\section{The double average and the potential step}

\paragraph{Conventions.} SI units, $e>0$. The axis $z$ is normal to the interface, with the semiconductor A on the left and the oxide B on the right. The density $\rho(z)$ is the total charge density, nuclei and electrons with polarisation charge included, averaged over the interface plane. The planar average $V(z)$ of the electrostatic potential obeys $V''=-\rho/\varepsilon_0$. The field is $\mathcal E=-V'$, and an electron has potential energy $-eV$.

\paragraph{Premise.} Away from the interface $\rho$ tends, exponentially or faster, to a periodic function with neutral periods. The period is $a$ in A and $b$ in B, with $a\le b$.

\paragraph{Kernel.} Let the window $w_a$ equal $1/a$ for $|z|<a/2$ and zero elsewhere. The double average is the convolution $\bar f=K*f$ with $K=w_a*w_b$. With $c=(a+b)/2$ and $h=(b-a)/2$,
\begin{equation}
K(z)=\begin{cases}1/b, & |z|\le h,\\ (c-|z|)/(ab), & h<|z|<c,\\ 0, & |z|\ge c.\end{cases}
\label{eq:K}
\end{equation}
The kernel is even and has unit area. Under convolution variances add and Fourier transforms multiply, so its variance and transform are
\begin{equation}
\ell^2=\frac{a^2+b^2}{12},\qquad \hat K(k)=S(ka/2)\,S(kb/2),\qquad S(x)=\frac{\sin x}{x}.
\label{eq:Khat}
\end{equation}
The transform vanishes at every non-zero multiple of $2\pi/a$ and of $2\pi/b$. Both bulk oscillations are therefore removed, $\bar\rho$ decays on both sides, and the moments
\begin{equation}
Q=\int\bar\rho\,dz,\qquad p=\int z\,\bar\rho\,dz
\end{equation}
exist.

\paragraph{Step.} Convolution commutes with differentiation, so $\bar V''=-\bar\rho/\varepsilon_0$. Hence $\bar V$ tends to straight lines $V_A(z)$ and $V_B(z)$, with slopes $-\mathcal E_A$ and $-\mathcal E_B$. For any plane $z_0$,
\begin{equation}
(z-z_0)\bar V''=\frac{d}{dz}\left[(z-z_0)\bar V'-\bar V\right].
\end{equation}
On a straight line the bracket is minus the value of that line at $z_0$. Integrating Poisson's equation with the weights $1$ and $z-z_0$ gives
\begin{equation}
Q=\varepsilon_0(\mathcal E_B-\mathcal E_A),\qquad V_B(z_0)-V_A(z_0)=\frac{p-Qz_0}{\varepsilon_0}.
\label{eq:general}
\end{equation}
For a neutral, field-free interface the lines are horizontal plateaux, and
\begin{equation}
\Delta V\equiv\bar V(+\infty)-\bar V(-\infty)=\frac{1}{\varepsilon_0}\int z\,\bar\rho(z)\,dz .
\label{eq:step}
\end{equation}
The step does not depend on the origin, because $Q=0$. Moving positive charge towards the oxide raises the potential of the oxide. No relative permittivity appears, because $\rho$ contains the polarisation charge. A kernel of unit area preserves the mean of a periodic function, so the plateaux are the cell averages of $V$ in the two crystals.

\section{Dimensional analysis and the model}

The moment $p$ is a dipole per area, in C/m, and $\varepsilon_0$ is in F/m. Let the density be specified by sheet charges $\sigma_A,\sigma_B,\dots$ and by lengths. Equation~\eqref{eq:step} is linear in the charge, so
\begin{equation}
\Delta V=\frac{\sigma_Aa}{\varepsilon_0}\,\Phi\!\left(\frac ba,\frac{\sigma_B}{\sigma_A},\dots\right),
\end{equation}
with $\Phi$ dimensionless. Dilating all lengths by $\mu$ at fixed charges divides each sheet charge by $\mu^2$ and leaves the ratios unchanged. Thus $\Delta V\to\Delta V/\mu$. Below, a crossover is the parameter value at which the leading terms of two regimes are equal.

The numbers refer to a model of a Ge/ZrO$_2$ supercell. Two compiled values for Ge at room temperature enter: the band gap $E_g^A=0.66$~eV (Wing 2021) and the static dielectric constant $\varepsilon_A=16.2$ (Ioffe Institute). The other material parameters, including all those of the oxide, are assumed, and the results are the model's.

Assume $a=0.14$~nm and $b=0.26$~nm. The kernel then has full length $a+b=0.40$~nm and $\ell=0.0852$~nm. One elementary charge per nm$^2$ displaced through $a$ gives a step of 2.53~V.

\section{Neutral layers: cloud width against period}

Let $g_t$ be the normalised Gaussian of standard deviation $t$, and $g_0$ the delta function. Define
\begin{equation}
G_t(z)=\frac z2\operatorname{erf}\frac{z}{\sqrt2\,t}+t^2g_t(z),\qquad G_t''=g_t,\qquad G_0=\frac{|z|}{2}.
\end{equation}
Model each crystal as a stack of neutral layers, one per period, of density $\sigma(g_0-g_t)$. Each layer is a sheet of cores in a cloud of $\nu=\sigma/e$ electrons per area. Its potential and the transform of that potential are
\begin{equation}
v(z)=\frac{\sigma}{\varepsilon_0}\,(G_t-G_0),\qquad \hat v(k)=\frac{\sigma}{\varepsilon_0}\,\frac{1-e^{-k^2t^2/2}}{k^2}.
\end{equation}
The cell average is $\hat v(0)$ divided by the period:
\begin{equation}
V_A^0=\frac{\sigma_At_A^2}{2\varepsilon_0a},\qquad V_B^0=\frac{\sigma_Bt_B^2}{2\varepsilon_0b}.
\label{eq:mean}
\end{equation}

\paragraph{The same result from the moment.} Put the layers of A at $z_A-(j+\tfrac12)a$, $j=0,1,\dots$. The window $w_a$ turns this comb into a constant $1/a$ that ends at $z_A$. The layer density is $-\varepsilon_0v_A''$, so applying $w_b$ as well gives
\begin{equation}
\bar\rho_A=\frac{\varepsilon_0}{ab}\left[v_A\!\left(z-z_A+\frac b2\right)-v_A\!\left(z-z_A-\frac b2\right)\right].
\end{equation}
This has zero charge and first moment $-\varepsilon_0V_A^0$ for any $z_A$. The mirror argument gives $+\varepsilon_0V_B^0$ for B. Layers that carry no dipole moment individually thus produce a step.

Represent charge transfer by a dipole layer of width $s$, with density $-p_{\rm tr}\,g_s'(z)$ and first moment $p_{\rm tr}$. For $\nu_{\rm tr}$ electrons per area moved a distance $d$ towards the oxide, $p_{\rm tr}=-e\nu_{\rm tr}d$. Then
\begin{equation}
\Delta V=V_B^0-V_A^0+p_{\rm tr}/\varepsilon_0 .
\label{eq:model}
\end{equation}
Assume $\nu_A=25$~nm$^{-2}$, $t_A=0.08$~nm, $\nu_B=100$~nm$^{-2}$, $t_B=0.06$~nm, $\nu_{\rm tr}=0.5$~nm$^{-2}$ and $d=0.1$~nm. Then $V_A^0=10.34$~V, $V_B^0=12.53$~V and $p_{\rm tr}/\varepsilon_0=-0.90$~V. The step is $\Delta V=1.28$~V.

\paragraph{Ripple.} In a crystal of period $a$ the first harmonic of $V$ has amplitude
\begin{equation}
R=\frac2a\,\hat v\!\left(\frac{2\pi}{a}\right)=V^0\,\frac{1-e^{-y}}{y/2},\qquad y=\frac{2\pi^2t^2}{a^2}.
\end{equation}
\begin{itemize}
\item Compact clouds, $y\ll1$: $R=V^0[2-y+O(y^2)]$. Ripple and mean both scale as $t^2$.
\item Overlapping clouds, $y\gg1$: $R$ saturates at $\sigma a/(2\pi^2\varepsilon_0)$, with relative correction $-e^{-y}$. The mean keeps growing as $t^2$.
\end{itemize}
The crossover is $y=1$, or $t=a/(\pi\sqrt2)$. For B replace $a$ by $b$. The model has $y_A=6.45$ and $y_B=1.05$, giving $R_A=3.20$~V and $R_B=15.5$~V. Both amplitudes exceed the step.

\paragraph{Strain.} At fixed $t$ and fixed charge per atom, Eq.~\eqref{eq:mean} is inversely proportional to the volume. A relative volume change $\gamma$ shifts $V^0$ by $-\gamma V^0/(1+\gamma)$, which is $-\gamma V^0(1-\gamma+\dots)$ for small $\gamma$. An expansion $\gamma=0.01$ of A alone raises $\Delta V$ by 102~mV.

\section{Windows that miss the period}

A single window $w_a$ leaves in B a first harmonic of amplitude $R_B|S(\pi a/b)|=9.10$~V. The second window removes it if its length equals $b$.

Let both windows be too long by the factor $1+\delta$. By Eq.~\eqref{eq:Khat} the first harmonic in A is multiplied by
\begin{equation}
T_\delta=S\big(\pi(1+\delta)\big)\,S\big(\pi r(1+\delta)\big),\qquad r=b/a .
\end{equation}
For B replace $r$ by $1/r$. The first factor is $-\delta+\delta^2+O(\delta^3)$. The second is $S(\pi r)+\delta[\cos\pi r-S(\pi r)]+O(\delta^2)$. Hence
\begin{equation}
T_\delta=-\delta\,S(\pi r)+\delta^2\left[2S(\pi r)-\cos\pi r\right]+O(\delta^3).
\end{equation}
\begin{itemize}
\item Small $\delta$, non-integer $r$: the residual ripple is linear in $\delta$.
\item Small $\delta$, integer $r=m$: both windows have a zero at this harmonic, and $T_\delta\simeq(-1)^{m+1}\delta^2$.
\item Large $\delta$: $|T_\delta|\le1/[\pi^2r(1+\delta)^2]$. The envelope falls as the inverse square of the window length.
\end{itemize}
The linear and quadratic terms have equal magnitude at
\begin{equation}
|\delta|=\delta_\times=\left|\frac{S(\pi r)}{2S(\pi r)-\cos\pi r}\right| .
\end{equation}
For $r$ near an integer $m$, $S(\pi r)\simeq(-1)^m(r-m)/m$, so $\delta_\times\simeq|r-m|/m$.

The model has $r=1.86$ and $\delta_\times=0.0708$ in A. An error $\delta=0.01$ leaves first harmonics of 2.05~mV in A and 89.0~mV in B. The residue in A is the smaller for two reasons: $R_A<R_B$, and $|S(\pi r)|<|S(\pi/r)|$.

\section{Dipole width against kernel width}

The transfer dipole contributes the averaged slope
\begin{equation}
\bar V_{\rm tr}'(z)=\frac{p_{\rm tr}}{\varepsilon_0}\,(K*g_s)(z).
\end{equation}
Its integral is $p_{\rm tr}/\varepsilon_0$ for every $s$, and its profile has variance $s^2+\ell^2$. The width changes the shape of the transition and leaves its height fixed.

Define the apparent width $W$ as the step divided by the peak slope. Both $K$ and $g_s$ are even and non-increasing in $|z|$, so the peak lies at $z=0$. Equation~\eqref{eq:K} can be written
\begin{equation}
ab\,K=G_0(z+c)+G_0(z-c)-G_0(z+h)-G_0(z-h).
\end{equation}
Convolution with $g_s$ replaces $G_0$ by $G_s$, so
\begin{equation}
\frac1W=\frac{2}{ab}\left[G_s(c)-G_s(h)\right].
\label{eq:W}
\end{equation}

\paragraph{Sharp dipole.} For $z\gg s$ the asymptotic series of the error function gives $G_s(z)-z/2\simeq s^4g_s(z)/z^2$. For $s\ll h$ and $s\ll a$, with $c-h=a$,
\begin{equation}
W\simeq b\left[1+\sqrt{\frac2\pi}\,\frac{s^3}{ah^2}\,e^{-(h/s)^2/2}\right].
\end{equation}
The longer window sets the width, and the correction is exponentially small. For equal periods $h=0$ and $G_s(0)=s/\sqrt{2\pi}$. The correction is then linear: $W\simeq a+\sqrt{2/\pi}\,s$.

\paragraph{Diffuse dipole.} For $s\gg b$ expand $g_s$ to second order inside $1/W=\int Kg_s\,dz$:
\begin{equation}
W=\sqrt{2\pi}\,s\left[1+\frac{(\ell/s)^2}{2}+O\!\left(\frac{b^4}{s^4}\right)\right].
\end{equation}

The crossover is $s_\times=b/\sqrt{2\pi}=0.104$~nm. For an assumed $s=0.1$~nm, Eq.~\eqref{eq:W} gives $W=0.337$~nm, against $\sqrt{2\pi}\,s=0.251$~nm before averaging. Averaging lowers the peak field of the dipole from 3.61 to 2.68~V/nm.

The dipole width $s$ is varied in the figure, which shows $W$ from Eq.~\eqref{eq:W} at fixed $a=0.14$~nm and $b=0.26$~nm. Well below $s_\times=0.104$~nm the apparent width stays at $b$ and reflects only the kernel; well above it, $W$ approaches the dipole's own width $\sqrt{2\pi}\,s$. At the crossover, where both limits equal $b$, the full result is $W=0.344$~nm.

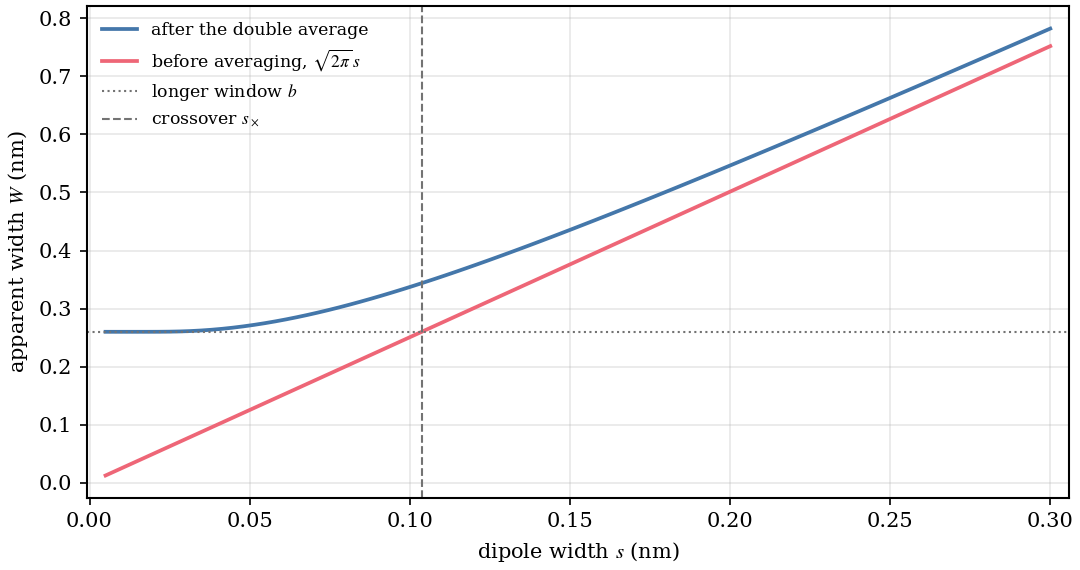

\section{Slab thickness against decay length}

In a supercell each slab lies between two interfaces, and its plateau is read at its centre. Take a field-free slab of thickness $L\ge a+b$, so that the kernel fits inside it. Let each interface add to the periodic potential a tail $Ce^{-\zeta/\xi}$, with $\zeta$ the distance from that interface and $C>0$. Averaging multiplies an exponential by
\begin{equation}
F=\int K(z)\,e^{z/\xi}\,dz=\frac{4\xi^2}{ab}\sinh\frac{a}{2\xi}\,\sinh\frac{b}{2\xi}.
\end{equation}
The error at the centre is $2CFe^{-L/2\xi}$. It is below a tolerance $\tau$ for
\begin{equation}
L>L_{\min}=2\xi\ln\frac{2CF}{\tau}.
\end{equation}
\begin{itemize}
\item Long tails, $\xi\gg b$: $F\simeq1+\ell^2/(2\xi^2)$. Averaging adds $\ell^2/\xi$ to $L_{\min}$.
\item Short tails, $\xi\ll a$: in $F=(\xi^2/ab)\,e^{c/\xi}(1-e^{-a/\xi})(1-e^{-b/\xi})$ the last two factors tend to one. The error carries the exponential $e^{-(L-a-b)/2\xi}$, so the kernel shortens the usable slab by $a+b$.
\end{itemize}
The long-tail correction to $F$ reaches unity at $\xi=\ell/\sqrt2=0.0603$~nm. Assume $C=1$~V and $\xi=0.1$~nm, and set $\tau=10$~mV. Then $F=1.42$ and $L_{\min}=1.13$~nm.

\section{Inequivalent interfaces in a periodic cell}

\paragraph{Premises.} The slabs have thicknesses $L_A$ and $L_B$, large enough for $\bar V$ to have a straight part in each. Interface 1 lies at $z=0$ and interface 2 at $z=L_B$. Their zero-field steps $\Delta_1$ and $\Delta_2$ are both counted oxide minus semiconductor. The slabs are linear dielectrics without spontaneous polarisation, and there is no free charge. The displacement $D$ is therefore uniform, with $\mathcal E_A=D/(\varepsilon_0\varepsilon_A)$ and $\mathcal E_B=D/(\varepsilon_0\varepsilon_B)$.

At each interface a layer of thickness $d_I$ and dielectric constant $\varepsilon_I<\varepsilon_B$ replaces part of the oxide. It adds a potential drop $\lambda D/\varepsilon_0$ along $z$. The two lengths of the problem are
\begin{equation}
\lambda=d_I\left(\frac1{\varepsilon_I}-\frac1{\varepsilon_B}\right),\qquad \Lambda=\frac{L_A}{\varepsilon_A}+\frac{L_B}{\varepsilon_B}.
\end{equation}
A periodic potential has zero net change around the cell, so
\begin{equation}
\frac{D}{\varepsilon_0}=\frac{\Delta_1-\Delta_2}{\Lambda+2\lambda}.
\end{equation}
For $\Delta_1=\Delta_2$ the fields vanish, and Eq.~\eqref{eq:step} applies to each interface with its limits on the plateaux.

\paragraph{Reading at the slab centres.} The path from the centre of A to the centre of B crosses half of each slab and one interface layer. The potential difference is
\begin{equation}
\Delta_1-\left(\frac\Lambda2+\lambda\right)\frac{D}{\varepsilon_0}=\frac{\Delta_1+\Delta_2}{2}.
\end{equation}
This reading gives the mean of the two steps at every cell size.

\paragraph{Reading by extrapolation.} Extending both straight lines to $z=0$ gives, by Eq.~\eqref{eq:general},
\begin{equation}
\frac{p}{\varepsilon_0}=\Delta_1-(\Delta_1-\Delta_2)\,\frac{\lambda}{\Lambda+2\lambda}.
\end{equation}
\begin{itemize}
\item $\Lambda\gg\lambda$: the error is $-(\Delta_1-\Delta_2)(\lambda/\Lambda)(1-2\lambda/\Lambda+\dots)$. It falls as the inverse cell length.
\item $\Lambda\ll\lambda$: the reading is $(\Delta_1+\Delta_2)/2+(\Delta_1-\Delta_2)\Lambda/(4\lambda)+\dots$. The interface layers absorb the mismatch.
\end{itemize}
The crossover is $\Lambda=2\lambda$. Since $L_B>2d_I$, the ratio $\Lambda/2\lambda$ exceeds $\varepsilon_I/(\varepsilon_B-\varepsilon_I)$. The second regime thus requires $\varepsilon_I\ll\varepsilon_B$.

Interface 1 carries the bound charge $Q=D(1/\varepsilon_B-1/\varepsilon_A)$. By Eq.~\eqref{eq:general}, moving the extrapolation plane to $z_0$ changes the reading by $(\mathcal E_A-\mathcal E_B)z_0$.

\paragraph{Numbers.} Assume $L_A=L_B=2$~nm, $\varepsilon_B=25$, $d_I=0.3$~nm, $\varepsilon_I=6$ and $\Delta_1-\Delta_2=0.5$~V. Then $\lambda=0.0380$~nm and $\Lambda=0.203$~nm, above the crossover. The fields are $\mathcal E_A=0.110$~V/nm and $\mathcal E_B=0.0716$~V/nm. The extrapolated step lies 68.0~mV below $\Delta_1$ and changes by 38.9~mV per nm of $z_0$.

Reducing this error to $\tau$ requires $\Lambda=\lambda(|\Delta_1-\Delta_2|/\tau-2)$, or equal slabs of 17.9~nm. That is more than ten times $L_{\min}$.

\section{Charged interface screened by carriers}

\paragraph{Premises.} Let A be semi-infinite, with a uniform density $N_D$ of ionised donors, Boltzmann electrons at temperature $T$ and no holes. A fixed sheet charge $-e\nu_f$ lies at $z=0$, and the oxide is field-free. The microscopic step $\Delta V$ is taken as independent of $\nu_f$.

With $\psi$ the potential relative to the deep bulk and $u=-e\psi/k_BT$, Poisson's equation reads
\begin{equation}
L_D^2u''=1-e^{-u},\qquad L_D=\sqrt{\frac{\varepsilon_A\varepsilon_0k_BT}{e^2N_D}}.
\end{equation}
Multiply by $u'$ and integrate from the bulk. Gauss's law gives $L_Du'=\theta$ at the interface, so the value $u_0$ there obeys
\begin{equation}
u_0-1+e^{-u_0}=\frac{\theta^2}{2},\qquad \theta=\frac{\nu_f}{N_DL_D}.
\end{equation}
Sheet and space charge together are neutral, with no field on either side, so Eq.~\eqref{eq:step} applies to the whole. The space charge, polarisation included, has density $\varepsilon_0(k_BT/e)u''$, and $\int_{-\infty}^0zu''\,dz=-u_0$. The sheet at $z=0$ has no moment. The total step is $\Delta V-u_0k_BT/e$.
\begin{itemize}
\item Linear screening, $\theta\ll1$: inverting $u_0^2-u_0^3/3+\dots=\theta^2$ gives $u_0=\theta+\theta^2/6+\dots$. The bending scales as $\nu_fN_D^{-1/2}$.
\item Depletion, $\theta\gg1$: $u_0=\theta^2/2+1$, with the exponentially small remainder $-e^{-u_0}$. The bending scales as $\nu_f^2/N_D$.
\end{itemize}
The crossover is $\theta=2$.

At $T=300$~K and an assumed $N_D=10^{17}$~cm$^{-3}$, $L_D=15.2$~nm. The crossover lies at $\nu_f=3.04 \times 10^{11}$~cm$^{-2}$. An assumed $\nu_f=3 \times 10^{11}$~cm$^{-2}$ gives $\theta=1.97$ and a bending $u_0k_BT/e=74.7$~mV.

Since $u''>0$, the space-charge field is largest at the interface. Across one kernel length the bending is therefore at most $e\nu_f(a+b)/(\varepsilon_A\varepsilon_0)=1.34$~mV. 

\section{Band offsets}

Let $\eta_A$ and $\eta_B$ be the valence-band maxima of the bulk crystals, each measured from its own cell-averaged electron potential energy, at the strain it has in the cell. On a common scale $E_v=\eta-e\bar V$. Define the offsets $\Delta E_v=E_v^A-E_v^B$ and $\Delta E_c=E_c^B-E_c^A$, positive when the oxide is a barrier. Then
\begin{equation}
\Delta E_v=\eta_A-\eta_B+e\,\Delta V,\qquad \Delta E_c=E_g^B-E_g^A-\Delta E_v .
\end{equation}
A change in $\Delta V$ moves the two offsets by equal and opposite amounts. Both are positive for
\begin{equation}
0<\eta_A-\eta_B+e\,\Delta V<E_g^B-E_g^A .
\end{equation}
Assume $\eta_A-\eta_B=2$~eV and $E_g^B=5.5$~eV. The step of Eq.~\eqref{eq:model} then gives $\Delta E_v=3.28$~eV and $\Delta E_c=1.56$~eV. The electron transfer towards the oxide contributes 0.90~eV to the electron barrier and takes the same amount from the hole barrier.

Each error in reading the step passes into both offsets with unit magnitude:
\begin{center}
\begin{tabular}{lll}
Source & Scaling & Size in the model (meV)\\ \hline
First harmonic left in B, $\delta=0.01$ & $|\delta|$ & 89\\
Tails in A, $L_A=2$~nm & $e^{-L_A/2\xi}$ & 0.13\\
Inequivalent interfaces, extrapolated & $\lambda/(\Lambda+2\lambda)$ & 68\\
Inequivalent interfaces, slab centres & independent of $L_A$, $L_B$ & 250\\
\end{tabular}
\end{center}
Thicker slabs reduce the second and third entries. The first vanishes when the windows match the periods, and the last two vanish when the two interfaces are equivalent.